Reactive heat capacity and compressibility factor of an alkali vapour: limits and scaling

1. Model and equilibrium constants

The vapour is taken to be a single gas phase of four species: atoms A, dimers A₂, ions A⁺ and electrons, linked by the reactions A₂ ⇌ A + A and A ⇌ A⁺ + e⁻. The species obey Boltzmann statistics and form an ideal mixture; the Coulomb interaction of the free charges is added in Section 7. Each species has a single electronic level, of weight 2 for the atom and the electron and 1 for the dimer and the ion. Nuclear spin weights cancel from both reactions and are omitted, and the ion is given the mass m of the atom. The dimer is a classical rigid rotor of bond length r and symmetry number 2, together with an independent classical harmonic oscillator of force constant f. Its potential minimum lies an energy D below two atoms at rest. The ionisation energy of the atom is I.

Let n₁, n₂ and nᵢ be the number densities of atoms, dimers and ions. Neutrality makes the electron density equal to nᵢ. With k the Boltzmann constant, the density of nuclei n and the pressure P are

n = n₁ + 2n₂ + nᵢ,  P/kT = n₁ + n₂ + 2nᵢ.  (1)

All quantities are counted per nucleus unless stated otherwise. With a = n₁/n, w = n₂/n and x = nᵢ/n, the conservation law and the compressibility factor Z become

a + 2w + x = 1,  Z = P/(nkT) = 1 − w + x.  (2)

A species of density nⱼ, ground energy Eⱼ, internal partition function qⱼ and thermal wavelength λⱼ = (2πħ²/mⱼkT)^(1/2) has the chemical potential Eⱼ + kT ln(nⱼλⱼ³/qⱼ). Balancing the chemical potentials in each reaction gives

n₁²/n₂ = K_D,  nᵢ²/n₁ = K_I.  (3)

For dissociation the translational factors combine into the wavelength λᵣ of the reduced mass mᵣ = m/2, so that K_D = 4 exp(−D/kT)/(λᵣ³ q_rot q_vib). Here q_rot = mᵣr²kT/ħ², q_vib = kT/ħω and ω = (f/mᵣ)^(1/2). Both ħ and the mass cancel, leaving

1/K_D = v exp(D/kT),  v = (π/2)r²ℓ,  ℓ = (2πkT/f)^(1/2).  (4)

The bonding volume v is the volume 4πr²ℓ of a thin spherical shell, multiplied by the spin factor 1/4 and the symmetry factor 1/2. For ionisation the weights cancel, and the second relation in (3) is the Saha equation with

K_I = exp(−I/kT)/λₑ³.  (5)

The enthalpy is 5kT/2 for an atom, 9kT/2 − D for a dimer and 5kT + I for an ion with its electron. The enthalpy per nucleus is therefore

h = 5kT/2 − wH_D + xH_I,  H_D = D + kT/2,  H_I = I + 5kT/2,  (6)

where H_D and H_I are the enthalpies of the two reactions.

2. Dimensionless groups

The composition is fixed by three densities, n, K_D and K_I, and hence by two ratios. Choose

t = n/K_D,  η = (K_I/n)^(1/2).

Equations (2) and (3) then read

w = ta²,  x = ηa^(1/2),  a + 2ta² + ηa^(1/2) = 1.  (7)

The left side of the last equation rises monotonically from zero and exceeds 1 at a = 1, so there is one physical root. At given pressure the convenient ratios are

p = P/(K_D kT) = Zt,  s = K_I kT/P = η²/Z,

and the mole fraction X = a/Z of atoms solves X + pX² + 2(sX)^(1/2) = 1.

The heat capacity involves two further numbers, the reduced enthalpies ε_D = H_D/kT and ε_I = H_I/kT. They are also the temperature exponents of p and s, since differentiation of (4) and (5) gives the van 't Hoff relations

(∂ ln p/∂ ln T)_P = −ε_D,  (∂ ln s/∂ ln T)_P = ε_I.  (8)

One combination of the ratios is independent of density:

δ = (K_I/K_D)^(1/3) = (tη²)^(1/3) = (ps)^(1/3).

We assume δ ≪ 1. From (7), wx² = δ³a³, so the smaller of w and x cannot exceed δ. An isotherm thus divides into a plasma for n ≪ K_I, a mainly atomic vapour for K_I ≪ n ≪ K_D and a mainly dimeric vapour for n ≫ K_D. At each of the two boundaries a single reaction governs the composition.

The reference state is T = 1500 K and P = 10 bar, for a model vapour with the atomic mass of cesium, m = 132.9 amu. The level weights of Section 1 and the values D = 0.45 eV, I = 3.9 eV, r = 0.45 nm and f = 6 N/m are assumed parameters, and all numerical results belong to this model. They give

K_D = 6.57 × 10²⁶ m⁻³,  K_I = 1.11 × 10¹³ m⁻³,  δ = 2.56 × 10⁻⁵,
ε_D = 3.98,  ε_I = 32.7,  p = 0.0735,  s = 2.29 × 10⁻¹³.

Solving for X yields n = 5.14 × 10²⁵ m⁻³, t = 0.0783 and η = 4.64 × 10⁻⁷, with the composition a = 0.879, w = 0.0605 and x = 4.35 × 10⁻⁷.

The classical premises require four more groups to be small. The degeneracy parameters are n₁λ₁³ = 2.7 × 10⁻⁹ for atoms and nᵢλₑ³ = 1.6 × 10⁻⁷ for electrons. The rotational parameter is ħ²/(2mᵣr²kT) = 1.2 × 10⁻⁵, and the vibrational one is u = ħω/kT = 0.038. Replacing q_vib by the quantum form 1/[2 sinh(u/2)] would multiply K_D by 1 + u²/24 + …, a relative change of 5.9 × 10⁻⁵.

3. One reaction at a time

Dissociation. Put η = 0. The fraction of nuclei present as free atoms is then the degree of dissociation, α = a, and w = (1 − α)/2. Equation (7) becomes 2tα² + α − 1 = 0, or 1 − α² = 4pα² in terms of pressure. Hence

α = 2/[1 + (1 + 8t)^(1/2)] = (1 + 4p)^(−1/2),  Z = (1 + α)/2.  (9)

At low density or pressure,

Z = 1 − t + 4t² − 20t³ + … = 1 − p + 3p² − 10p³ + ….  (10)

Comparison with the virial series Z = 1 + Bn + Cn² + … gives

B = −1/K_D,  C = 4/K_D².  (11)

An ideal mixture thus has nonzero virial coefficients when it is described by its density of nuclei. The coefficient B is negative because each dimer removes one particle from the count in (1). At the reference temperature N_A B = −917 cm³/mol, with N_A the Avogadro constant.

At high density, expansion of (9) in t^(−1/2) gives

Z = 1/2 + (8t)^(−1/2) − 1/(8t) + …,  (12)

which describes a gas of dimers with a dilute admixture of atoms. The crossover α = 1/2 lies at t = 1. The virial series stops converging well before this point, because (9) has a branch point at t = −1/8, which sets the radius of convergence to 1/8. The pressure series has radius 1/4.

The reference state is inside the circle of convergence, with 8t = 0.626. The density series (10), cut after its linear, quadratic and cubic terms, gives 0.9217, 0.9462 and 0.9367. The closed form (9) gives α = 0.8791 and Z = 0.9395.

Ionisation. Put t = 0. Then x²/(1 − x) = η² and Z = 1 + x, with

x = η[(1 + η²/4)^(1/2) − η/2] = [s/(1 + s)]^(1/2).  (13)

The two limits are

Z = 1 + η − η²/2 + η³/8 + …  for n ≫ K_I,
Z = 2 − n/K_I + 2(n/K_I)² + …  for n ≪ K_I,  (14)

and the crossover x = 1/2 lies where n is twice K_I. The first series proceeds in powers of n^(−1/2). The square root arises because neutrality ties the electron density to the ion density, so that mass action fixes nᵢ². The growth of η with falling density signals no divergence of Z: the series converges for η < 2, and as n → 0 the second form takes over, with two particles per nucleus.

4. The mainly atomic window

For K_I ≪ n ≪ K_D both t and η are small. To first order (7) gives a = 1 − 2t − η. Inserting this in the expressions for w and x yields, to second order,

w = t(1 − 4t − 2η),  x = η(1 − t − η/2).

Equation (2) then gives Z = 1 − t + η + 4t² + tη − η²/2 + …, whose first-order part is

P/(nkT) ≈ 1 − n/K_D + (K_I/n)^(1/2).  (15)

The dimers supply the second virial term. The ions supply a term that is nonanalytic at n = 0 and cannot be absorbed in any virial coefficient. The coefficient B in (11) therefore describes the atomic window, and is not the slope of Z at zero density.

The two corrections have opposite signs and equal size at

n* = (K_I K_D²)^(1/3) = δK_D.

With y = n/n*, the isotherms (15) collapse onto one curve:

(Z − 1)/δ = y^(−1/2) − y.  (16)

The zero of Z − 1 can also be found without expansion. It requires n₂ = nᵢ, which by (3) means n₁ = δK_D and n₂ = nᵢ = δ²K_D. The pressure there is

P* = δ(1 + 3δ)K_D kT.  (17)

At this pressure the vapour satisfies P = nkT because the particles gained by ionisation balance those lost by pairing. At the reference temperature P* = 349 Pa.

Each correction in (15) is significant against the omitted terms over a narrower range than the window itself. The dimer term t exceeds η²/2 for n > (K_I K_D/2)^(1/2), and the ion term η exceeds 4t² for n < (K_I K_D⁴/16)^(1/5). In units of K_D these bounds scale as δ^(3/2) and δ^(3/5), and they enclose n* for small δ. Their values are 6.03 × 10¹⁹ m⁻³ and 6.63 × 10²³ m⁻³. The reference state lies above the upper bound: its ion term, 4.64 × 10⁻⁷, is smaller than the second-order dimer term, 0.0245. Its compressibility factor is accordingly given by (9), which differs from the solution of the coupled equations by 5.1 × 10⁻⁷.

5. The reactive heat capacity

The equilibrium heat capacity per nucleus is c_P = (∂h/∂T)_P, with the composition following the temperature. By (6) it is the sum of a frozen part c_f, taken at fixed composition, and a reactive part c_r:

c_f/k = 5/2 − w/2 + 5x/2,  c_r/k = −ε_D w′ + ε_I x′.  (18)

A prime denotes ∂/∂ ln T at constant P. To find w′ and x′, write the mass-action laws as

2 ln a − ln w − ln Z = −ln p,  2 ln x − ln a − ln Z = ln s.

Differentiating, with a′ = −2w′ − x′ and Z′ = −w′ + x′, and using (8), we obtain

M₁₁(−w′) + M₁₂x′ = ε_D,  M₁₂(−w′) + M₂₂x′ = ε_I,

where

M₁₁ = 4/a + 1/w − 1/Z,  M₂₂ = 2/x + 1/a − 1/Z,  M₁₂ = −2/a − 1/Z.

Solution of this pair gives

c_r/k = (M₂₂ε_D² − 2M₁₂ε_Dε_I + M₁₁ε_I²)/(M₁₁M₂₂ − M₁₂²).  (19)

The result is quadratic in the reaction enthalpies. One factor measures how fast heating shifts the equilibrium, and the other measures the heat absorbed by that shift.

Dissociation. As x → 0, M₂₂ diverges and c_r/k → ε_D²/M₁₁, with M₁₁ = 4/[α(1 − α²)]. Therefore

c_r/k = α(1 − α²)ε_D²/4 = ε_D² p/(1 + 4p)^(3/2).  (20)

One mole of dimer, counted before dissociation, contains two moles of nuclei. With R = N_A k and the molar dissociation enthalpy ΔH = N_A H_D, its reactive heat capacity is

C_r = (R/2) α(1 − α²)(ΔH/RT)².  (21)

The limits of (20) are

c_r/k = ε_D² p(1 − 6p + …)  for p ≪ 1/4,
c_r/k = [ε_D²/(8p^(1/2))][1 − 3/(8p) + …]  for p ≫ 1/4.  (22)

In each limit c_r is proportional to the abundance of the minority species: dimers at low pressure and atoms at high pressure. The local pressure exponent is

(∂ ln c_r/∂ ln P)_T = (1 − 2p)/(1 + 4p),

which falls from 1 to −1/2. Its zero places the maximum along an isotherm at p = 1/2, where α = 1/√3 and c_r/k = ε_D²/(6√3).

The low-pressure limit also follows from the virial coefficient. The volume per nucleus is kT/P + B to this order, so the Maxwell relation for (∂c_P/∂P)_T gives c_P − 5k/2 = −PT d²B/dT². With B = −v exp(D/kT) and v ∝ T^(1/2), this equals kp(ε_D² − 1/2). The first term is the reactive part in (22), and the second is the frozen term −w/2 in (18).

To first order in p, pairing lowers Z by p but adds pε_D² to c_r/k. For ε_D > 1 it thus affects c_r/k more than the compressibility factor. The relative correction to the first-order result is also twice as large, −6p against −3p. At the reference state the first-order value of c_r/k is 1.17, the corrected value is 0.651, and (20) gives 0.792. In molar terms ΔH = 49.7 kJ/mol and C_r = 13.2 J/(mol K). The local pressure exponent is 0.659.

Ionisation. As w → 0, M₁₁ diverges and c_r/k → ε_I²/M₂₂, so that

c_r/k = x(1 − x²)ε_I²/2 = ε_I² s^(1/2)/[2(1 + s)^(3/2)].  (23)

This has the form of (21), since both reactions turn one particle into two. It tends to (ε_I²/2)s^(1/2)(1 − 3s/2) for small s and to [ε_I²/(2s)][1 − 3/(2s)] for large s. The maximum along an isotherm lies at s = 1/2 and has the height ε_I²/(3√3).

Both reactions. In the atomic window M₁₁ ≈ 1/w + 3, M₂₂ ≈ 2/x and M₁₂ ≈ −3, up to terms of first order in w and x. To second order, (19) becomes

c_r/k = w(1 − 3w)ε_D² + xε_I²/2 + 3wxε_Dε_I.  (24)

The leading contributions of dimers and ions add in the heat capacity, whereas they subtract in Z. In the variable of (16),

c_r/k ≈ δ[ε_D² y + ε_I²/(2y^(1/2))].  (25)

The two terms are equal at y_c = [ε_I²/(2ε_D²)]^(2/3). Their sum has a minimum at y_m = [ε_I/(2ε_D)]^(4/3), of height 3δε_D²y_m. At the reference temperature y_c = 10.4 and y_m = 6.57. Because of their larger reaction enthalpy, the ions therefore dominate c_r up to a higher density than they dominate Z − 1. At the reference state itself the ion term xε_I²/2 is 2.32 × 10⁻⁴, less than a thousandth of the dimer term.

6. Temperature scaling along an isobar

Consider dissociation alone, and put b = D/kT. Let v_D be the bonding volume (4) evaluated at kT = D. Then v = v_D b^(−1/2), and

p = Π b^(1/2) exp(b),  Π = Pv_D/D.  (26)

Since ε_D = b + 1/2, the single constant Π fixes the whole curve of c_r/k against b. From (22), c_r/k tends to Πb^(1/2)/4 as b → 0 and to b^(7/4) exp(−b/2)/(8Π^(1/2)) as b → ∞. It vanishes at both ends and has a maximum between them.

Take p = 1/2 as the mark of the crossover. Squaring (26) gives 2b exp(2b) = 1/(2Π²), so that

b₀ = (1/2)W(1/(2Π²)) ≈ L − (1/2) ln L,  L = ln[1/(2Π)],  (27)

where W is the principal branch of the Lambert function and the second form holds for L ≫ 1. The crossover temperature D/(kb₀) is thus lower than D/k by a logarithm of the pressure. From (8) and (9),

α′ = α(1 − α²)ε_D/2,

so the crossover occupies a range of order 1/ε_D in ln T. As Π → 0, the peak in c_r grows as L² while its relative width shrinks as 1/L.

The maximum along an isobar is displaced from p = 1/2 because ε_D varies with temperature, with ε_D′ = −b. Setting the logarithmic derivative of (20) to zero gives (1 − 3α²)ε_D/2 = 2b/ε_D, or

α² = 1/3 − 4b/(3ε_D²).  (28)

The peak lies at a smaller degree of dissociation, and hence at a lower temperature, than the crossover. The shift in α² vanishes as 4/(3b) for large b.

At the reference pressure Π = 0.00121. Equation (27) gives b₀ = 5.20, against 5.12 from its logarithmic form. The single-phase model therefore has its crossover at 1005 K. The solution of (28) puts its peak at 847 K, with c_r/k = 3.65. The reference state is on the high-temperature side of this peak.

With ionisation restored, heating also moves the zero of Z − 1. To leading order in δ, equations (4), (5) and (17) give

P* ∝ T^(7/6) exp[−(I + 2D)/(3kT)].

For the ideal mixture, (17) reaches the reference pressure at T_Z = 3440 K.

7. Coulomb correction to the ion term

The charge e introduces the length l_B = e²/(4πε₀kT), where ε₀ is the vacuum permittivity, and with it one more dimensionless group:

Γ = κl_B,  κ² = 8πl_B nᵢ.

For Γ ≪ 1 the Debye–Hückel limiting law gives the excess free energy per volume as −kTκ³/(12π) = −(2/3)nᵢkTΓ. Its derivative with respect to nᵢ is the excess chemical potential of an ion and an electron together, −kTΓ. The excess pressure is nᵢ times this potential minus the free energy per volume, or −nᵢkTΓ/3. Equations (3) and (2) are replaced by

nᵢ² = K_I n₁ exp(Γ),  Z = 1 − w + x(1 − Γ/3).  (29)

Let Γ₀ be the coupling evaluated with the ideal ion density:

Γ₀ = (8πl_B³)^(1/2)(K_I n₁)^(1/4).

At fixed n₁, screening raises nᵢ by the factor 1 + Γ₀/2 to first order. This outweighs the factor 1 − Γ₀/3 from the excess pressure. To lowest order in t, η and Γ₀, equation (15) becomes

Z ≈ 1 − t + η(1 + Γ₀/6).  (30)

The added term is positive and scales as n^(−1/4) in the atomic window. It is a second nonanalytic term and leaves B unchanged.

At the reference state l_B = 11.1 nm and Γ₀ = 0.0279, so screening raises the ion density by 1.4 percent. At T_Z on the same isobar Γ₀ = 0.63. The premise of weak coupling is not met there, and T_Z is a property of the ideal mixture.

8. Crossovers on the reference isotherm

The table lists the landmarks of the ideal mixture at 1500 K. The first row follows from (13) and (23), and the second from (17) and (25). The next two follow from (16) and (25) with P ≈ yn*kT, the fifth from (7) and (19), and the last from (9) and (20).

Landmark | P (Pa) | Z − 1 | c_r/k
Ionisation peak, s = 1/2 | 4.58 × 10⁻⁷ | 0.577 | 205
Zero of Z − 1 | 349 | 0 | 0.0141
Minimum of c_r | 2290 | −1.58 × 10⁻⁴ | 0.00801
Equal reactive terms | 3630 | −2.59 × 10⁻⁴ | 0.00847
Reference state | 1.00 × 10⁶ | −0.0605 | 0.792
Dissociation peak, p = 1/2 | 6.80 × 10⁶ | −0.211 | 1.53

The coupling Γ₀ rises with n₁ and reaches 0.042 in the last row, so all six states are weakly coupled. The pressures of the two peaks are in the ratio 1/(4δ³), and between them c_r/k falls to the minimum 3δε_D²y_m.

The full result (19) for c_r/k is compared with its atomic-window form (25), taken with y = p/δ, and with the frozen part (18) along the isotherm at 1500 K. The window form follows the full result through the minimum, but keeps rising where the full result turns over at the two peaks. The ionisation peak at low pressure stands far above the frozen part, whereas the dissociation peak at high pressure stays below it.

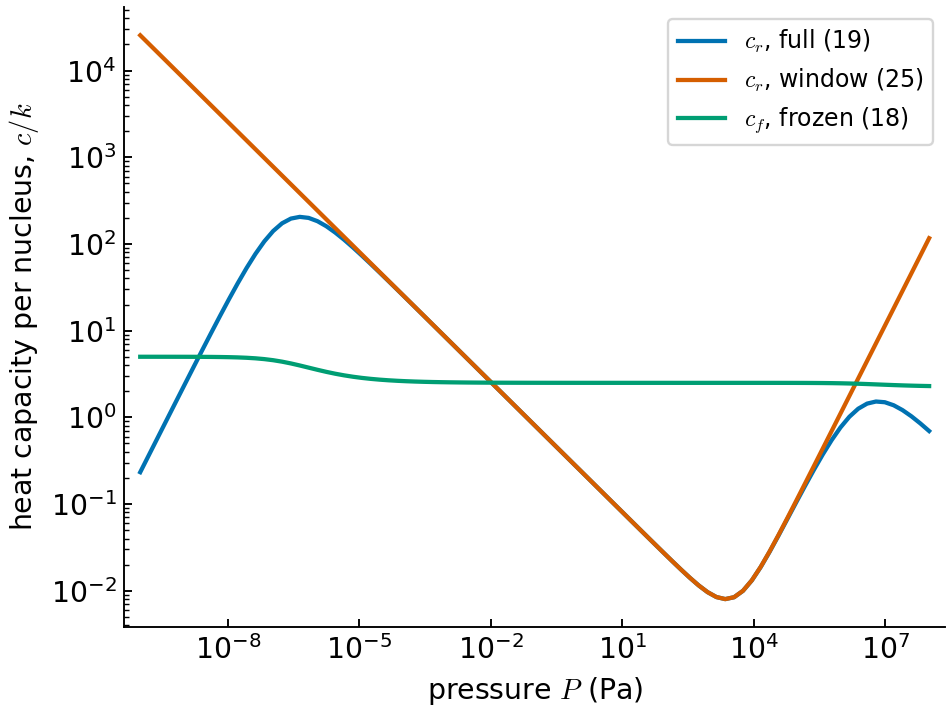

The reference state lies between the point of equal reactive terms and the dissociation peak. Its frozen heat capacity is c_f/k = 2.47 and its total is c_P/k = 3.26, or 204 J/(kg K). The reactions lower its pressure by 6.0 percent from nkT and raise its heat capacity by 32 percent above the frozen value.